Worked problem: where the power series of a source-degenerated MOSFET converges

Problem

A model n-channel MOSFET operates in weak inversion. Its body is tied to its source, the source goes to ground through a resistor R_S, and the input is applied between gate and ground. Take the drain current at every bias to be

I = I_0 exp(V_GS/U), with U = nV_T and V_T = k_BΘ/q.  (1)

Here Θ is the temperature, k_B is Boltzmann's constant and q is the elementary charge. The prefactor I_0 and the slope factor n are constants. The model has no dependence on drain voltage, no gate or body current and no capacitances, and R_S is linear. All results below rest on these premises.

Data:
Temperature: Θ = 300 K
Slope factor, an assumed parameter of the model: n = 1.3
Quiescent current: I_Q = 100 nA
Source resistor: R_S = 500 kΩ

Let v be the departure of the gate voltage from its quiescent value, and expand the current as

I = I_Q + g₁v + g₂v² + g₃v³ + …

(a) Find I(v) and the coefficients g₁, g₂ and g₃.
(b) Find the radius of convergence v_c of the series.
(c) At fixed I_Q, find the resistor that makes v_c smallest. Compare it with the resistor that cancels g₃.
(d) Compare the partial sums through orders 3, 5, 7 and 9 with I(v) at v = 70 mV and at v = 250 mV.

Solution

(a) Transfer curve and coefficients

The input raises the source voltage by R_S(I − I_Q), so V_GS changes by v − R_S(I − I_Q). Dividing (1) by its quiescent form gives

I/I_Q = exp[(v − R_S(I − I_Q))/U].

Introduce the pure numbers

x = v/U,  y = I/I_Q,  T = I_Q R_S/U.

T is the loop gain, the product of R_S and the transconductance I_Q/U of the bare transistor. Taking the logarithm,

x = ln y + T(y − 1).  (2)

The data give V_T = 25.85 mV and U = 33.61 mV, so that

T = (50 mV)/(33.61 mV) = 1.488.

For T > 0, put w = Ty and z = x + T + ln T. Then (2) becomes

w + ln w = z,  (3)

and the quiescent point lies at w = T, z = T + ln T. The left side of (3) rises monotonically from −∞ to +∞ for w > 0, so each real input has one positive solution. Exponentiating gives w exp(w) = exp(z). The real principal branch W of the Lambert function, defined by W(p) exp(W(p)) = p, therefore yields

I = (I_Q/T) W(T exp(T + x)).  (4)

To expand this, differentiate (3):

dw/dz = w/(1 + w).  (5)

Write the k-th derivative as w P_k(w)/(1 + w)^(2k−1). Applying d/dz = [w/(1 + w)] d/dw once more reproduces that form, with

P₁ = 1,  P_(k+1) = [1 − 2(k − 1)w] P_k + w(1 + w) dP_k/dw.  (6)

Thus P₂ = 1, P₃ = 1 − 2w and P₄ = 1 − 8w + 6w². Since y = w/T and dz = dx, the series y = 1 + c₁x + c₂x² + … has the coefficients

c_k = P_k(T)/[k! (1 + T)^(2k−1)].  (7)

Restoring units, g_k = I_Q c_k/U^k:

g₁ = I_Q/[U(1 + T)] = 1.20 µA/V
g₂ = I_Q/[2U²(1 + T)³] = 2.88 µA/V²
g₃ = I_Q(1 − 2T)/[6U³(1 + T)⁵] = −9.10 µA/V³

(b) Radius of convergence

A Taylor series converges in the largest disc about its centre into which the function continues analytically. By (5), the current is smooth at every real input, so we look for singularities at complex z.

Step 1: locate the candidates. With s = ln w, equation (3) reads

z = s + exp(s).

The right side is an entire function of s. By the theorem on singularities of inverse functions, its inverse can be continued along any path that avoids two kinds of point. These are critical values, where dz/ds = 0, and asymptotic values, which are finite limits of z along a path on which s goes to infinity.

There are no asymptotic values. Suppose z stayed bounded while |s| grew without limit. Then exp(s) = z − s would force exp(s)/(−s) → 1. The moduli would require Re s − ln|s| → 0, so |Im s| would grow without limit and the phase of −s would settle at ±π/2. But the phase of exp(s) is Im s, which would keep turning, so the ratio could not tend to 1.

The critical values follow from 1 + exp(s) = 0, that is, w = −1 and s = iπ(2m + 1) with m an integer. They lie at z = −1 + iπ(2m + 1), or

x_m = −(1 + T + ln T) + iπ(2m + 1).  (8)

The pair nearest to x = 0 has imaginary parts ±π and lies at the distance

ρ = √[π² + (1 + T + ln T)²].

The disc |x| < ρ is simply connected and contains no critical value. By the monodromy theorem the solution is analytic in it, so the radius is at least ρ.

Step 2: show that our branch is singular at that distance. The strip |Im z| < π contains no critical value either, so the real solution extends analytically over the whole strip. Follow the path w = exp(iφ) for 0 ≤ φ < π. Equation (3) gives

z = cos φ + i(φ + sin φ).

This path starts on the real solution at w = 1, z = 1. Because φ + sin φ rises monotonically from 0 to π, it stays inside the strip and approaches z = −1 + iπ. Meanwhile w → −1, and the derivative (5) grows without bound.

A series with a radius larger than ρ would agree with this solution where its disc overlaps the strip, and would have a bounded derivative near z = −1 + iπ. That is a contradiction, so the radius equals ρ. In volts,

v_c = nV_T √[π² + (1 + T + ln T)²].  (9)

The series converges for |v| < v_c and diverges for |v| > v_c. For our data, 1 + T + ln T = 2.885, and

v_c = 33.61 mV × 4.265 = 143 mV.

(c) The smallest radius

The quantity 1 + T + ln T has the positive derivative 1 + 1/T and runs from −∞ to +∞. It therefore has a single zero T₀, where (9) is smallest. The condition is T₀ exp(T₀) = exp(−1), so

T₀ = W(exp(−1)) = 0.278,
R_S = T₀U/I_Q = 93.6 kΩ,
v_c = πnV_T = 106 mV.

An input with |v| < πnV_T thus lies inside the radius for every source resistor. As R_S rises from zero, the radius first shrinks and then grows. For T → 0 it behaves as U|ln T| and tends to infinity, in agreement with the infinite radius of the bare exponential. For T → ∞ the ratio of v_c to the quiescent drop I_Q R_S tends to 1.

The coefficient g₃ vanishes at T = 1/2, which requires R_S = U/(2I_Q) = 168 kΩ. There (9) gives v_c = 109 mV, which is 3.2 % above the minimum. Cancelling the cubic term therefore places the circuit close to the smallest radius of convergence.

The radius passes through a broad minimum, touching πnV_T = 106 mV at R_S = 93.6 kΩ, and the resistor that cancels g₃ lies in the same shallow valley. The curve is (9) plotted against R_S on a logarithmic axis, with I_Q = 100 nA, n = 1.3 and Θ = 300 K held fixed. Toward small resistors v_c grows only logarithmically, while toward large ones it climbs with the quiescent drop I_Q R_S.

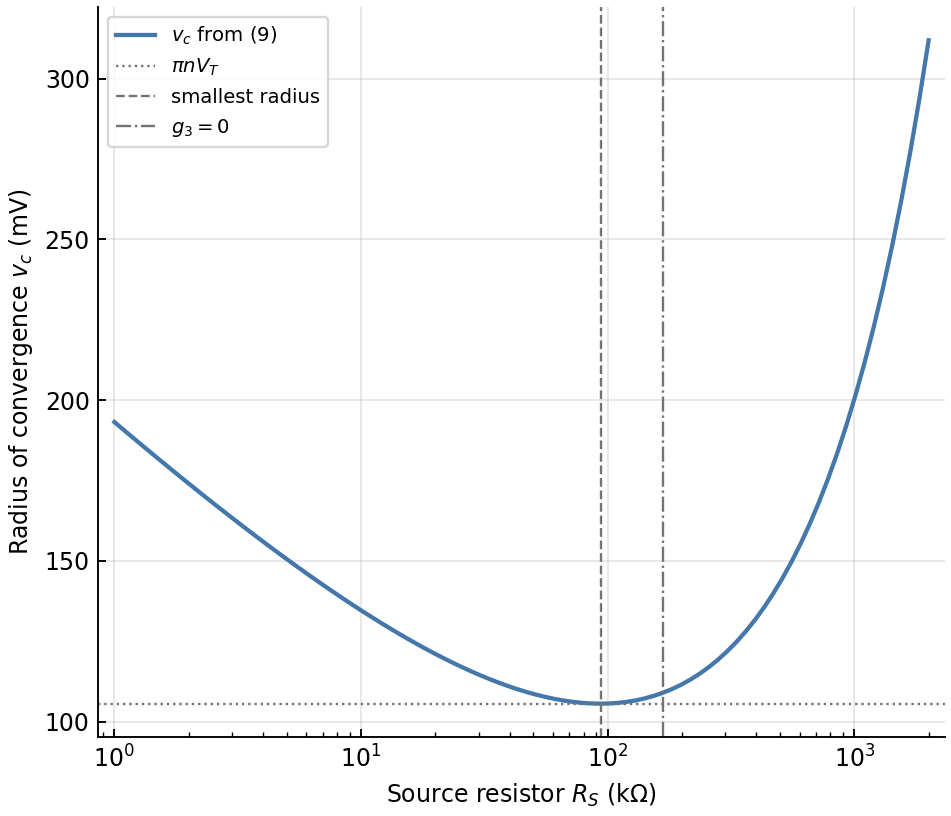

(d) Partial sums

The two inputs correspond to v/v_c = 0.488 and 1.74. The partial sum through order N is I_Q(1 + c₁x + … + c_N x^N), with coefficients from (6) and (7). The last row comes from the closed form (4).

Order N | I at 70 mV, in nA | I at 250 mV, in nA
3 | 194.691 | 436.5
5 | 195.165 | 579.6
7 | 195.088 | 609.3
9 | 195.081 | 122.3
Closed form | 195.083 | 492.8

At 70 mV, inside the radius, the error falls from each listed order to the next. At 250 mV, outside the radius, the error rises from each listed order to the next, although the current (4) is finite and smooth there.

For a sinusoidal input v = A cos ωt with A < v_c, the series converges uniformly over the cycle, so the harmonics of the current can be collected term by term. For A > v_c it diverges during the part of the cycle in which |v| > v_c. The harmonics are then still defined as the Fourier coefficients of (4).